# Hydrogen lost while quenching a Si(100) growth surface

## Problem

Si(100) grows from silane at $T_0$ = 550 °C with hydrogen coverage $\theta_g$. The silane is shut off, the wafer cools at constant rate $q$, and desorption analysis gives the remaining coverage $\theta_m$. Run 3 repeats run 1 with a pause of $t_h$ = 120 s at $T_1$ = 450 °C. The data are made for this exercise.

| Run $i$ | $q_i$ (K/s) | Pause | $\theta_{m,i}$ (monolayers) |
|---|---|---|---|
| 1 | 5 | no | 0.127 |
| 2 | 20 | no | 0.407 |
| 3 | 5 | yes | 0.063 |

Each coverage has an independent relative standard error $s$ = 2 %; temperatures, rates and times are taken as error-free. Assume no adsorption after shut-off and first-order loss, $d\theta/dt=-k\theta$, with $k=\nu e^{-E/k_BT}$, constant $\nu$ and $E$, and $T$ in kelvin (0 °C is 273.15 K). Find $\theta_g$, $E$ and $\nu$ with their errors.

## Solution

**1. Loss during the ramp.** Put $dt=-dT/q$ and continue the ramp formally to $T=0$. With $x=E/k_BT_0$, $u=T_0/T$ and $\mathcal E_n(x)=\int_1^\infty u^{-n}e^{-xu}\,du$,

$$L\equiv\ln\frac{\theta_g}{\theta_m}=\frac1q\int_0^{T_0}k\,dT=\frac{\nu T_0}{q}\,\mathcal E_2(x).$$

Substituting $u=1+w/x$ gives

$$L=\frac{k(T_0)k_BT_0^2}{Eq}\,g,\qquad g=\int_0^\infty\frac{e^{-w}\,dw}{(1+w/x)^2}.$$

Since $1-2z<(1+z)^{-2}<1-2z+3z^2$ for $z>0$,

$$1-\frac2x<g<1-\frac2x+\frac6{x^2}.$$

The leading relative correction to $L$ is therefore $-2k_BT_0/E$.

**2. Growth coverage.** Define $y_i=\ln\theta_{m,i}$, $D=y_2-y_1$ and $r=q_2/q_1$. Because $L\propto1/q$,

$$L_1=\frac{rD}{r-1},\qquad \ln\theta_g=\frac{ry_2-y_1}{r-1}.$$

Thus $L_1$ = 1.55 and $\theta_g$ = 0.600 monolayers: run 1 loses 79 % of its hydrogen.

The remaining coverage $\theta_m=\theta_g e^{-L_1q_1/q}$ is plotted against the cooling rate for $\theta_g$ = 0.600 monolayers and $L_1$ = 1.55, together with the three runs; the lower curve includes the pause, which multiplies $\theta_m$ by $\theta_{m,3}/\theta_{m,1}$ = 0.50 at every rate. Without a pause, half of the hydrogen survives at $q$ = 11 K/s. The coverage approaches $\theta_g$ only slowly: keeping nine tenths of it takes 74 K/s.

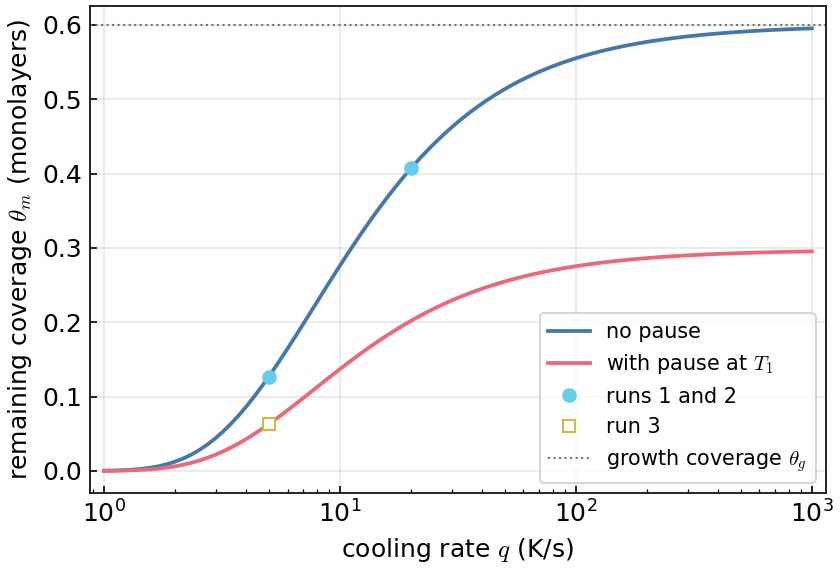

**3. Rate parameters.** The pause gives $H\equiv y_1-y_3=k(T_1)t_h$. With $\rho=T_0/T_1$, this means $\nu=(H/t_h)e^{\rho x}$. Inserting it into $L_1$ yields

$$F(x)\equiv\ln\mathcal E_2(x)+\rho x=\ln Q,\qquad Q=\frac{q_1t_hL_1}{T_0H}.$$

Here $F(0)=0$, and $F\to\infty$ at large $x$ because $\rho>1$. Also $F''>0$, being the variance of $u$ under the weight $u^{-2}e^{-xu}$. As $Q$ = 1.61 exceeds 1, there is one positive root, $x$ = 28.1. Hence

- $E$ = 1.99 eV,
- $\nu$ = 4.3 × 10¹¹ s⁻¹,
- $k(T_0)$ = 0.283 s⁻¹.

With these values, the part of the ramp below 300 K contributes a fraction 8 × 10⁻²³ of $L$.

If $L_1$ is computed from the formula of step 1 with these $E$ and $\nu$ held fixed, setting $g=1$ would give $L_1$ = 1.66 and overestimate $\theta_g=\theta_{m,1}e^{L_1}$ by 11 %. With the same $E$ and $\nu$, setting $g=1-2/x$ gives $L_1$ = 1.54.

**4. Errors.** To first order, each $y_i$ has standard error $s$. Step 2 then gives

$$\frac{\sigma_{\theta_g}}{\theta_g}=s\,\frac{\sqrt{r^2+1}}{r-1},$$

so $\sigma_{\theta_g}$ = 0.016 monolayers.

Varying the equation of step 3 gives $F'\,\delta x=\delta D/D-\delta H/H$, where $F'=\rho-\mathcal E_1/\mathcal E_2$ = 0.105. Further, $\delta\ln\nu=\delta H/H+\rho\,\delta x$. Therefore $\delta x=\sum_i a_i\,\delta y_i$ and $\delta\ln\nu=\sum_i b_i\,\delta y_i$, with

$$\mathbf a=\frac1{F'}\left(-\frac1D-\frac1H,\ \frac1D,\ \frac1H\right),\qquad \mathbf b=\rho\,\mathbf a+\frac{(1,\,0,\,-1)}{H}.$$

Adding the independent contributions in quadrature,

- $\sigma_E=k_BT_0\,s|\mathbf a|$ = 0.038 eV,
- $\sigma_{\ln\nu}=s|\mathbf b|$ = 0.58,
- $\sigma_{\ln k(T_0)}=s|\mathbf b-\mathbf a|$ = 0.040.

The last is the smaller logarithmic error because the errors of $\ln\nu$ and $x$ partly cancel in $\ln k(T_0)=\ln\nu-x$. A calibration factor common to all three coverages drops out of $D$ and $H$: it multiplies $\theta_g$ and leaves $E$ and $\nu$ unchanged.